# The shortest-range assumption in the log-curvature bound

## Premises and the uncorrected bound

The image $E$ is the energy deposited per unit area of resist. It is taken to be the convolution $E=K*D$ of a dose $D$ with a kernel $K$ that has the same shape at every position; the constant that converts charge into energy is absorbed in $D$. The dose is nonnegative and not identically zero. It is either a bounded function or a finite or periodic set of point or line exposures (delta functions), so that for the kernels below $E$ is positive and may be differentiated under the integral.

Two classes of dose are treated together. For an arbitrary pattern in the plane, $d=2$. For a pattern of parallel lines, whose dose depends on the transverse coordinate alone, $d=1$. The normalised Gaussian of range $\sigma$ is

$$G_\sigma(r)=\frac{e^{-r^2/\sigma^2}}{(\sqrt{\pi}\,\sigma)^d},$$

where the form for $d=1$ follows from that for $d=2$ by integration along the lines. The range is thus the $1/e$ radius. A prime denotes $d/dx$, with $x$ the distance along any straight line for $d=2$ and across the lines for $d=1$.

A multi-Gaussian kernel is a finite sum

$$K_0=\sum_i w_iG_{\sigma_i},\qquad w_i>0,\qquad \sum_i w_i=1,\qquad \alpha=\min_i\sigma_i .$$

Every image formed with $K_0$ obeys

$$(\ln E)''\ge-\frac{2}{\alpha^2}. \tag{1}$$

From any stationary point $x_0$, and in particular from any maximum,

$$E(x)\ge E(x_0)\,e^{-(x-x_0)^2/\alpha^2}, \tag{2}$$

and a line grating of pitch $p$ has

$$\frac{E_{\min}}{E_{\max}}\ge e^{-p^2/(4\alpha^2)}. \tag{3}$$

The assumption examined here is that no part of the kernel is narrower than $\alpha$. It is dropped by moving a fraction $\varepsilon$ of the deposited energy into a Gaussian core of range $a$:

$$K=(1-\varepsilon)K_0+\varepsilon G_a,\qquad 0<a<\alpha,\qquad 0<\varepsilon<1. \tag{4}$$

All other premises are kept.

## The corrected bounds

The corrections are governed by the core's share $f_d$ of the kernel's central value. With $S_n=\sum_i w_i\sigma_i^{-n}$, summed over the components of $K_0$,

$$f_d=\frac{\varepsilon G_a(0)}{K(0)}=\frac{\varepsilon c_d}{1+\varepsilon(c_d-1)},\qquad c_d=\frac{1}{a^dS_d}. \tag{5}$$

**Curvature.** Every image formed with $K$ obeys

$$(\ln E)''\ge-\kappa_d,\qquad \kappa_d=2\left[(1-f_d)\frac{S_{d+2}}{S_d}+\frac{f_d}{a^2}\right]. \tag{6}$$

Equality holds at the centre of a single point exposure ($d=2$) or a single line exposure ($d=1$). In terms of $\alpha$,

$$\kappa_d\le\frac{2}{\alpha^2}(1+\delta_d),\qquad \delta_d=f_d\left(\frac{\alpha^2}{a^2}-1\right). \tag{7}$$

The first correction to (1) is the term of $\delta_d$ linear in $\varepsilon$,

$$\delta_d^{(1)}=\varepsilon c_d\left(\frac{\alpha^2}{a^2}-1\right). \tag{8}$$

**Decay.** For any point $x_0$ and any distance $s$,

$$\sqrt{E(x_0+s)\,E(x_0-s)}\ge(1-f_d)\,E(x_0)\,e^{-s^2/\alpha^2}. \tag{9}$$

For an image symmetric about $x_0$ this is (2) with the prefactor $1-f_d$.

**Gratings.** Every line grating of pitch $p$ has

$$\frac{E_{\min}}{E_{\max}}\ge(1-f_1)\,e^{-p^2/(4\alpha^2)}. \tag{10}$$

The relative correction to the curvature bound is therefore $\alpha^2/a^2-1$ times the relative correction to the prefactor of the decay and grating bounds.

## Where the assumption enters

Write the image as a superposition of single Gaussians,

$$E(x)=\int e^{u_\lambda(x)}\,d\mu(\lambda).$$

The label $\lambda$ comprises an exposed point and a component of the kernel, and the measure $\mu$ is the dose times the weight of that component. If the exposed point has the coordinate $\xi$ along the line of observation and the component has the range $\sigma$, then

$$u_\lambda=-\frac{(x-\xi)^2}{\sigma^2}+\text{const},\qquad u_\lambda''=-\frac{2}{\sigma^2}.$$

The constant contains the normalisation and the distance of the exposed point from the line, neither of which depends on $x$.

Let angle brackets denote the average with the weight $e^{u_\lambda}d\mu/E$, which is the fraction of the energy at $x$ supplied by the label $\lambda$. Differentiation under the integral gives $E'/E=\langle u'\rangle$ and $E''/E=\langle u''+u'^2\rangle$. Since $(\ln E)''=E''/E-(E'/E)^2$,

$$(\ln E)''=-2\left\langle\sigma^{-2}\right\rangle+\left\langle\left(u'-\langle u'\rangle\right)^2\right\rangle. \tag{11}$$

Two steps lead from this identity to (1). First, the dose and the kernel weights are nonnegative, so the average is taken over a probability distribution and the last term, a variance, is nonnegative. Second, every range is at least $\alpha$, so

$$\left\langle\sigma^{-2}\right\rangle\le\alpha^{-2}. \tag{12}$$

The shortest range enters at (12) and is passed on from there. Integrating (1) twice from a point where $E'=0$ gives (2). In a periodic image every minimum lies within $p/2$ of a point where $E=E_{\max}$, so (2) gives (3); this includes maxima and minima half a pitch apart.

With the kernel (4), the identity (11) and the sign of the variance are unchanged, but the average now includes the range $a$, and (12) can fail. Replacing $\alpha$ by $a$ restores a valid inequality, $(\ln E)''\ge-2/a^2$. That inequality does not depend on $\varepsilon$ and does not return to (1) as $\varepsilon\to0$. A correction that vanishes with the core requires a limit on how much of the average the core can supply.

## Proof of the curvature bound

Number all components of $K$, the core included, by $j$, with weights $v_j$ and ranges $\sigma_j$. At a distance $r$ from an exposed point, component $j$ supplies the fraction

$$P_j(r)=\frac{v_jG_{\sigma_j}(r)}{K(r)}$$

of the energy deposited by that point. Define $M(r)=\sum_jP_j\sigma_j^{-2}$. The derivative of $\ln G_{\sigma_j}$ with respect to $r^2$ is $-\sigma_j^{-2}$, and that of $\ln K$ is $-M$. Hence $dP_j/d(r^2)=P_j(M-\sigma_j^{-2})$, and

$$\frac{dM}{d(r^2)}=M^2-\sum_jP_j\sigma_j^{-4}=-\sum_jP_j\left(\sigma_j^{-2}-M\right)^2\le0 .$$

Thus $M$ is largest at $r=0$, where

$$M(0)=\frac{(1-\varepsilon)S_{d+2}+\varepsilon a^{-d-2}}{(1-\varepsilon)S_d+\varepsilon a^{-d}}=(1-f_d)\frac{S_{d+2}}{S_d}+\frac{f_d}{a^2}. \tag{13}$$

In (11), carry out the average over components first. The quantity $\langle\sigma^{-2}\rangle$ then becomes the average of $M$ over the exposed points, with the nonnegative weight $DK/E$, and so cannot exceed $M(0)$. This replaces (12) and proves (6) with $\kappa_d=2M(0)$.

At the centre of a single point or line exposure, all the energy comes from $r=0$ and every $u'$ vanishes. The variance is then zero and $\langle\sigma^{-2}\rangle=M(0)$. The bound is attained, so no smaller constant than $\kappa_d$ holds for the whole class of doses.

Every range in $K_0$ is at least $\alpha$, which gives $S_{d+2}/S_d\le\alpha^{-2}$ and hence (7). Expanding (5) to first order in $\varepsilon$ gives (8). The remainder follows from

$$\frac{\delta_d^{(1)}}{\delta_d}=1+\varepsilon(c_d-1). \tag{14}$$

Because $S_d\le\alpha^{-d}<a^{-d}$, the coefficient $c_d$ exceeds 1. The first-order term therefore overestimates $\delta_d$, and (7) remains a valid inequality with $\delta_d^{(1)}$ in place of $\delta_d$. The parameter of the expansion is $\varepsilon(c_d-1)$.

When $K_0$ is a single Gaussian, $c_d=(\alpha/a)^d$. The first correction then consists of three factors: the energy fraction $\varepsilon$, the factor $(\alpha/a)^d$ by which the core concentrates its energy, and the relative excess $\alpha^2/a^2-1$ of its logarithmic curvature.

Since (6) is attained, some dose violates (1) if and only if $M(0)>\alpha^{-2}$. By (13) this condition is

$$\frac{\varepsilon}{1-\varepsilon}>\frac{a^d\left(S_d-\alpha^2S_{d+2}\right)}{\alpha^2/a^2-1}. \tag{15}$$

For a single Gaussian $K_0$ the right side is zero, and a core of any weight breaks (1).

## Proof of the decay and grating bounds

Split the image into a broad part $E_b=(1-\varepsilon)K_0*D$ and a core part $E_c=\varepsilon G_a*D$. The ratio of their kernels is

$$\frac{\varepsilon G_a(r)}{(1-\varepsilon)K_0(r)}=\frac{\varepsilon a^{-d}}{(1-\varepsilon)\sum_iw_i\sigma_i^{-d}\exp\left[r^2\left(a^{-2}-\sigma_i^{-2}\right)\right]}.$$

Each exponential grows with $r$, so the ratio is largest at $r=0$, where it equals $f_d/(1-f_d)$. Integration against a nonnegative dose preserves the inequality between the kernels: $E_c\le E_bf_d/(1-f_d)$ at every point. Equivalently,

$$(1-f_d)\,E\le E_b\le E. \tag{16}$$

No pattern of the class can draw more than the fraction $f_d$ of its local energy from the core.

The broad part is an image formed with $K_0$ and obeys (1), so $\ln E_b+x^2/\alpha^2$ is convex. The mean of its values at $x_0+s$ and $x_0-s$ is at least its value at $x_0$, which gives

$$\sqrt{E_b(x_0+s)\,E_b(x_0-s)}\ge E_b(x_0)\,e^{-s^2/\alpha^2}.$$

Using $E\ge E_b$ on the left and $E_b\ge(1-f_d)E$ on the right proves (9). The geometric mean removes the slope of $\ln E_b$, which need not vanish at a maximum of the full image.

For a grating, (16) gives $E_{\min}\ge E_{b,\min}$ and $E_{\max}\le E_{b,\max}/(1-f_1)$. Applying (3) to $E_b$ then proves (10).

The prefactor in (9) cannot be raised for all kernels of the form (4). If $K_0$ is a single Gaussian, a single exposure at the origin gives

$$\frac{E(s)}{E(0)}=(1-f_d)\,e^{-s^2/\alpha^2}+f_d\,e^{-s^2/a^2},$$

and the ratio of this expression to $e^{-s^2/\alpha^2}$ tends to $1-f_d$ at large $s$.

A second decay bound follows by integrating (6) and (7) twice from a stationary point, with no premise of symmetry:

$$E(x_0+s)\ge E(x_0)\,e^{-(1+\delta_d)s^2/\alpha^2}. \tag{17}$$

For a symmetric image, the right sides of (9) and (17) are equal at the distance

$$s_c=\alpha\sqrt{\frac{-\ln(1-f_d)}{\delta_d}},$$

which tends to $a\alpha/\sqrt{\alpha^2-a^2}$ as $\varepsilon\to0$. Inside $s_c$ the bound (17) is the stronger one, and beyond $s_c$ the bound (9) is.

## The lowest ratio that a grating can reach

The change in the bound (10) can be compared with the change in the lowest attainable value of $E_{\min}/E_{\max}$. Take $d=1$ and an infinite grating. By Poisson's summation formula, a Gaussian repeated with the period $p$ is

$$\theta_\sigma(x)=\sum_{n=-\infty}^{\infty}G_\sigma(x-np)=\frac1p\left[1+2\sum_{m=1}^{\infty}q^{m^2}\cos\frac{2\pi mx}{p}\right],\qquad q=e^{-\pi^2\sigma^2/p^2}.$$

Jacobi's triple product, valid for $0<q<1$, turns this into

$$p\,\theta_\sigma(x)=\prod_{n=1}^{\infty}\left(1-q^{2n}\right)\left(1+2q^{2n-1}\cos\frac{2\pi x}{p}+q^{4n-2}\right).$$

Each factor is positive and increases with the cosine, so $\theta_\sigma$ falls monotonically from $x=0$ to $x=p/2$. The same holds for the periodic kernels $\Theta_0=\sum_iw_i\theta_{\sigma_i}$ and $\Theta=(1-\varepsilon)\Theta_0+\varepsilon\theta_a$.

A periodic dose gives $E(x)=\int_0^pD(\xi)\,\Theta(x-\xi)\,d\xi$. With $Q$ the integral of the dose over one period, $E$ lies between $Q\,\Theta(p/2)$ and $Q\,\Theta(0)$. Therefore

$$\frac{E_{\min}}{E_{\max}}\ge R=\frac{\Theta(p/2)}{\Theta(0)},$$

with equality for one line of zero width in each period.

Let $R_0=\Theta_0(p/2)/\Theta_0(0)$ and $R_a=\theta_a(p/2)/\theta_a(0)$ be the corresponding ratios for $K_0$ and for the core separately. Then

$$R=(1-h)R_0+hR_a,\qquad h=\frac{\varepsilon\,\theta_a(0)}{(1-\varepsilon)\Theta_0(0)+\varepsilon\,\theta_a(0)}. \tag{18}$$

Here $h$ is the core's share of the energy at a line centre, and $h\le f_1$ by (16). To first order,

$$\frac{R-R_0}{R_0}=-\varepsilon\,\frac{\theta_a(0)}{\Theta_0(0)}\left(1-\frac{R_a}{R_0}\right)+O(\varepsilon^2). \tag{19}$$

## Size of the correction for lines of 20 nm pitch

The model represents lines of pitch 20 nm written at 100 kV in hydrogen silsesquioxane (HSQ) on silicon. The voltage and the materials enter through the kernel, for which

$$K_0=\frac{G_\alpha+\eta\,G_\beta}{1+\eta}.$$

The assumed parameters are a forward range $\alpha$ of 6 nm, a backscatter range $\beta$ of 30000 nm and a ratio $\eta$ of backscattered to forward energy of 0.5. The core has an assumed range $a$ of 2 nm and an assumed weight $\varepsilon$ of 0.02. All results below belong to this model and are not measured properties of HSQ or silicon.

### Curvature

Equations (5) to (8) give the following values.

| Quantity | Line patterns, $d=1$ | Arbitrary patterns, $d=2$ |
|---|---|---|
| Coefficient $c_d$ | 4.50 | 13.5 |
| Core share $f_d$ | 0.0841 | 0.216 |
| First correction $\delta_d^{(1)}$ | 0.720 | 2.16 |
| Full correction $\delta_d$ | 0.673 | 1.73 |
| Attained curvature $\kappa_d$ (nm⁻²) | 0.0929 | 0.152 |
| Equivalent range $\sqrt{2/\kappa_d}$ (nm) | 4.64 | 3.63 |

The uncorrected limit $2/\alpha^2$ is 0.0556 nm⁻². A core with 2 % of the energy raises it by 67.3 % for line patterns and by 173 % for arbitrary patterns. By (14), the first-order term exceeds the full correction by the factors 1.07 and 1.25, respectively. Replacing $\alpha$ by $a$ in (1) would instead multiply the limit by 9.0. By (15), a single line violates (1) once $\varepsilon$ exceeds 2.8 × 10⁻⁶.

### Decay from a single line

At the distance $p/2$ from a single line of zero width, (2) would require $E/E(0)$ to be at least 0.0622. The kernel (4) gives 0.05703, so (2) is violated. The corrected bound (9) is 0.05695, which is 8.41 % below the uncorrected one and is satisfied. The crossover distance $s_c$ is 2.17 nm, less than $p/2$, and (17) accordingly gives the weaker bound 0.00959.

### Contrast of the grating

The grating bound falls by the same 8.41 %, from 0.0622 in (3) to 0.0569 in (10). In evaluating $R$, the backscatter term $\theta_\beta$ is set to $1/p$, because its leading harmonic carries the factor $e^{-\pi^2\beta^2/p^2}$, with $\pi^2\beta^2/p^2$ equal to 2.2 × 10⁷.

The lowest attainable ratio without the core is $R_0$ = 0.308, and that of the core alone is $R_a$ = 2.8 × 10⁻¹¹. With the share $h$ = 0.0676, (18) gives $R$ = 0.287. This is a reduction of 6.76 %, against 7.11 % from the first-order formula (19).

Since $R$ still exceeds the right side of (3), every infinite grating of this pitch satisfies the uncorrected grating bound in the model. Setting $R$ equal to that right side in (18) shows that (3) first fails at a core weight of 0.53.

### Lines of finite width

Let the dose be $D_0$ on lines of written width $b<p$ and zero between them. Integrating the Fourier series of $\Theta$ over one line gives

$$E(x)=\frac{D_0b}{p}\left[1+2\sum_{m=1}^{\infty}T_mL_m\cos\frac{2\pi mx}{p}\right],\qquad L_m=\frac{\sin(\pi mb/p)}{\pi mb/p},$$

$$T_m=\frac{1-\varepsilon}{1+\eta}\,e^{-\pi^2m^2\alpha^2/p^2}+\varepsilon\,e^{-\pi^2m^2a^2/p^2}.$$

The slope is $E'=D_0[\Theta(x+b/2)-\Theta(x-b/2)]$. For $0\le x\le p/2$ it is nonpositive, because $x+b/2$ is at least as far from the nearest multiple of $p$ as $x-b/2$ is. The maximum is thus at $x=0$ and the minimum at $x=p/2$. The curvature at the maximum, in units of the uncorrected limit, is

$$C=-\frac{\alpha^2}{2}(\ln E)''\Big|_{x=0}=\frac{4\pi^2\alpha^2}{p^2}\,\frac{\sum_mm^2T_mL_m}{1+2\sum_mT_mL_m}.$$

Bound (1) would require $C\le1$, whereas (7) allows $C\le1+\delta_1$. The first row below is the limit $b\to0$ at fixed $D_0b$, in which $L_m=1$.

| $b$ (nm) | $C$, no core | $C$, with core | $E_{\min}/E_{\max}$, no core | $E_{\min}/E_{\max}$, with core |
|---|---|---|---|---|
| 0 | 0.789 | 1.34 | 0.308 | 0.287 |
| 2 | 0.773 | 1.20 | 0.315 | 0.295 |
| 4 | 0.727 | 0.922 | 0.334 | 0.317 |
| 10 | 0.459 | 0.447 | 0.482 | 0.468 |

With the core, the first two gratings violate (1), and all four satisfy (7). The value of $C$ passes through 1 at a written width of 3.45 nm. For equal lines and spaces, the last row, the core lowers the curvature at the maximum by 2.6 % and lowers $E_{\min}/E_{\max}$ by 2.9 %.

The written width $b$ is varied continuously in the plot of $C$ below, at a pitch of 20 nm and with $\alpha$ = 6 nm, both without a core and with the core of range 2 nm and weight 0.02. Without the core, $C$ stays below the limit set by (1) at every width; with it, $C$ rises to 1.34 as $b\to0$ and exceeds that limit for lines narrower than 3.45 nm. For wide lines the two curves nearly coincide.

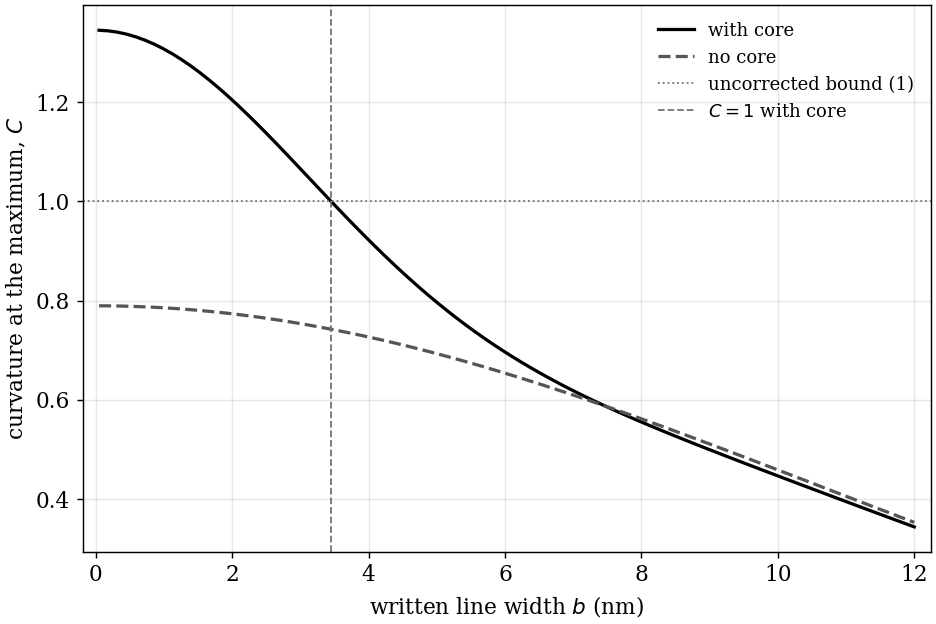

